ROW DISTURBANCE IN DRAM: LEAKAGE CHARGE FROM ONE DECAYING WORDLINE BUMP

Model and conventions

- The victim cell has an n-channel access transistor, held off. Its storage node is high, its bitline is low.
- V(t) is the victim gate voltage measured from its hold level. A neighbouring wordline switches at t = 0 and leaves V(t) = V_x exp(−t/τ) for t ≥ 0, with V_x > 0 and τ > 0.
- The gate stays below threshold. The mean channel current, counted positive from storage node to bitline, is I = I_0 exp[qV/(nkT)].
- I_0 is the current at the hold level, q > 0 the elementary charge, n the subthreshold slope factor, k Boltzmann's constant, T the temperature.
- The current follows V without delay. Storage-node and bitline voltages are held fixed, so I_0 is constant.
- Q is the mean channel charge that the bump adds to the hold-level leakage. Displacement current through the gate capacitance is not part of Q.
- ln is the natural logarithm, γ is Euler's constant.

PROBLEM 1. The added current

Write the current added by the bump in terms of one dimensionless amplitude v and the scaled time s = t/τ.

Solution

Define v = qV_x/(nkT). The exponent at time t is

  qV(t)/(nkT) = v exp(−s).

The total current is I_0 exp(v e^(−s)). Without the bump it is I_0. The difference is

  ΔI(s) = I_0 [exp(v e^(−s)) − 1].

At s = 0 this equals I_0 (e^v − 1). For s → ∞ the exponent goes to 0 and ΔI → I_0 v e^(−s), so the time integral of ΔI converges.

PROBLEM 2. From time to exponent

Turn the added charge into an integral over the exponent.

Solution

With dt = τ ds,

  Q = I_0 τ ∫₀^∞ [exp(v e^(−s)) − 1] ds.

Substitute u = v e^(−s). Then du = −u ds, so ds = −du/u. The limits s = 0 and s = ∞ become u = v and u = 0. The minus sign reverses the limits:

  Q = I_0 τ F(v),  F(v) = ∫₀^v (e^u − 1)/u du.

The integrand tends to 1 at u = 0, so the integral is finite there. The −1 comes from subtracting the hold-level leakage. Without it the integrand would behave as 1/u and the integral would diverge.

PROBLEM 3. Series and closed form

Find a power series for F(v), and express F(v) through the exponential integral

  Ei(v) = PV ∫_(−∞)^v e^u/u du,  v > 0,

where PV denotes the principal value at u = 0.

Solution

Series. From e^u − 1 = Σ u^k/k!, with k = 1, 2, 3, …, division by u and integration term by term give

  F(v) = Σ v^k/(k·k!) = v + v²/4 + v³/18 + …

The series converges for every v, and all its coefficients are positive.

Closed form. For v > 0,

  d/dv [Ei(v) − ln v] = e^v/v − 1/v = F′(v).

Hence F(v) = Ei(v) − ln v − C. Since F(0) = 0, the constant is C = lim [Ei(v) − ln v] for v → 0⁺.

To find C, split the principal value at u = −v:

  Ei(v) = −∫_v^∞ e^(−w)/w dw + 2 ∫₀^v (sinh u)/u du.

The second integral vanishes for v → 0. Integrate the first by parts:

  ∫_v^∞ e^(−w)/w dw = −e^(−v) ln v + ∫_v^∞ e^(−w) ln w dw.

Therefore

  Ei(v) − ln v = −(1 − e^(−v)) ln v − ∫_v^∞ e^(−w) ln w dw + 2 ∫₀^v (sinh u)/u du.

For v → 0 the first term behaves as −v ln v and vanishes. The remaining integral tends to ∫₀^∞ e^(−w) ln w dw = Γ′(1) = −γ. So C = γ, and

  Q = I_0 τ [Ei(v) − ln v − γ],  v = qV_x/(nkT).

PROBLEM 4. Small and large bumps

Find the leading form of Q for v → 0 and for v → ∞.

Solution

Small v. The series gives F(v)/v = 1 + v/4 + v²/18 + … → 1. Thus

  Q → I_0 τ v = I_0 τ qV_x/(nkT).

Here Q is proportional to V_x τ, the area under the voltage bump.

Large v. Both F(v) and e^v/v grow without bound, so l'Hôpital's rule applies to their ratio:

  lim F(v)/(e^v/v) = lim [(e^v − 1)/v] / [e^v (1/v − 1/v²)]
          = lim (1 − e^(−v))/(1 − 1/v) = 1.

Thus

  Q → I_0 τ e^v/v.

Reading: the peak current is I_0 e^v, and the effective duration is τ/v. Near t = 0 the exponent is v e^(−s) ≈ v − vs, so the current falls as e^(−vs), with time constant τ/v.

PROBLEM 5. When the charge flows, and how it scales

(a) Find the added charge Q(t) that has flowed by time t.
(b) Show that the charge arrives earlier than the area under the voltage bump.
(c) Compare one bump of height 2V_x with two separate bumps of height V_x.

Solution

(a) At time t the substitution of Problem 2 has reached u = v e^(−t/τ). Integrating from there up to v gives

  Q(t) = I_0 τ [F(v) − F(v e^(−t/τ))].

(b) Let 0 < λ < 1. In the series for F(λv) each term carries λ^k, and λ^k < λ for k ≥ 2. Hence F(λv) < λF(v). With λ = e^(−t/τ),

  Q(t)/Q > 1 − e^(−t/τ).

The right side is the fraction of the voltage area completed by time t.

(c) Set λ = 1/2 and replace v by 2v in the same inequality: F(v) < F(2v)/2. So F(2v) > 2F(v). At equal τ, one bump of double height adds more charge than two separate bumps of single height, each followed to its end.

PROBLEM 6. A 50 mV bump at 300 K

A model cell has the assumed values n = 1.3, τ = 5 ns and I_0 = 1 fA. A bump of V_x = 50 mV reaches its gate at T = 300 K. Find

(a) the added charge,
(b) the error of each limiting form,
(c) the share of the charge that flows within the first τ,
(d) the effect of doubling the bump.

Solution

(a) The thermal voltage is kT/q = 25.9 mV, so

  v = 50 mV / (1.3 × 25.9 mV) = 1.49.

The terms of the closed form are

  Ei(v) = 3.265,  ln v = 0.3973,  γ = 0.5772,

and they give F(v) = 2.29. The added charge is

  Q = I_0 τ F(v) = 1.15 × 10⁻²³ C.

The hold-level current needs the time Q/I_0 = τF(v) = 11.5 ns to carry the same charge. This time does not depend on I_0.

In elementary charges, Q/q = 7.15 × 10⁻⁵. This is below one, so Q is to be read as an average over many identical bumps: one extra electron per 1.40 × 10⁴ bumps.

(b) The two limiting forms replace F(v) as follows.

  Form      Value      Error relative to F(v)
  v       1.49      35.0 % too low
  e^v/v     2.98      29.9 % too high

The bump lies between the two limits, and the full expression is used for Q.

The large-bump form e^v/v crosses the full F(v) near V_x = 67 mV and then runs below it, while the small-bump form v merges with F(v) towards low bumps. The curves show Q/(I_0 τ) against V_x at T = 300 K and n = 1.3, with the gate taken to stay below threshold over the whole range. At the marked height of 50 mV, F(v) lies clearly apart from both forms.

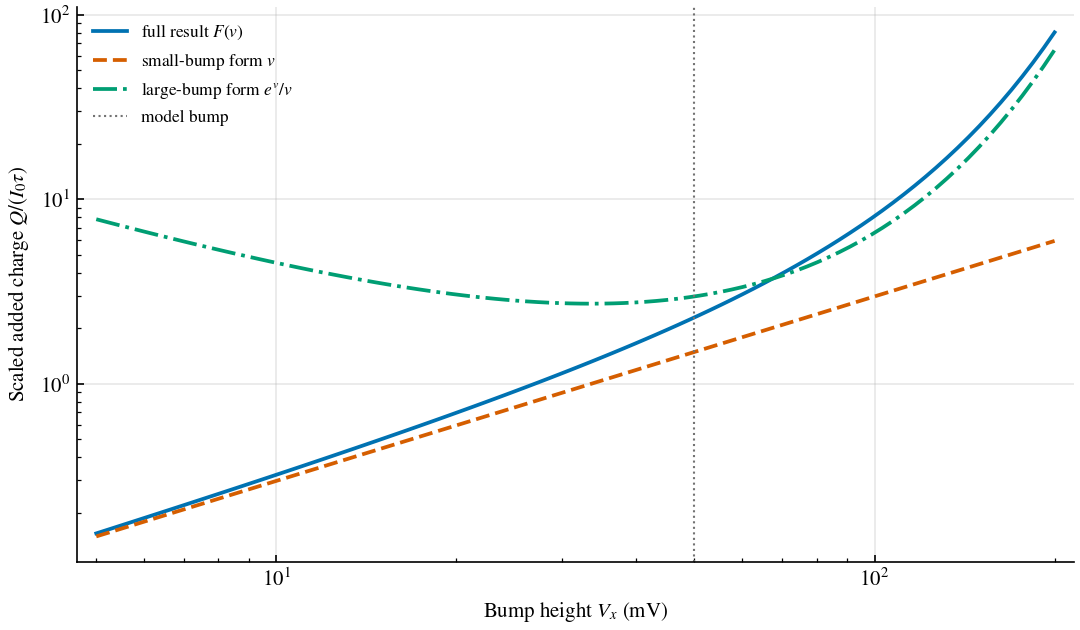

(c) By t = τ the exponent has fallen to v/e = 0.547. The share of the charge that has flowed is

  1 − F(v/e)/F(v) = 72.4 %.

The voltage area has then reached 1 − 1/e = 63.2 %, which is less, as Problem 5(b) requires.

(d) At 100 mV, with the gate still below threshold and τ unchanged, F(2v) = 8.10. The added charge grows by the factor F(2v)/F(v) = 3.54, against a factor of 2 for two separate bumps of 50 mV.

Result for the model cell: one 50 mV bump at 300 K adds a mean leakage charge of 1.15 × 10⁻²³ C, equal to 11.5 ns of hold-level leakage.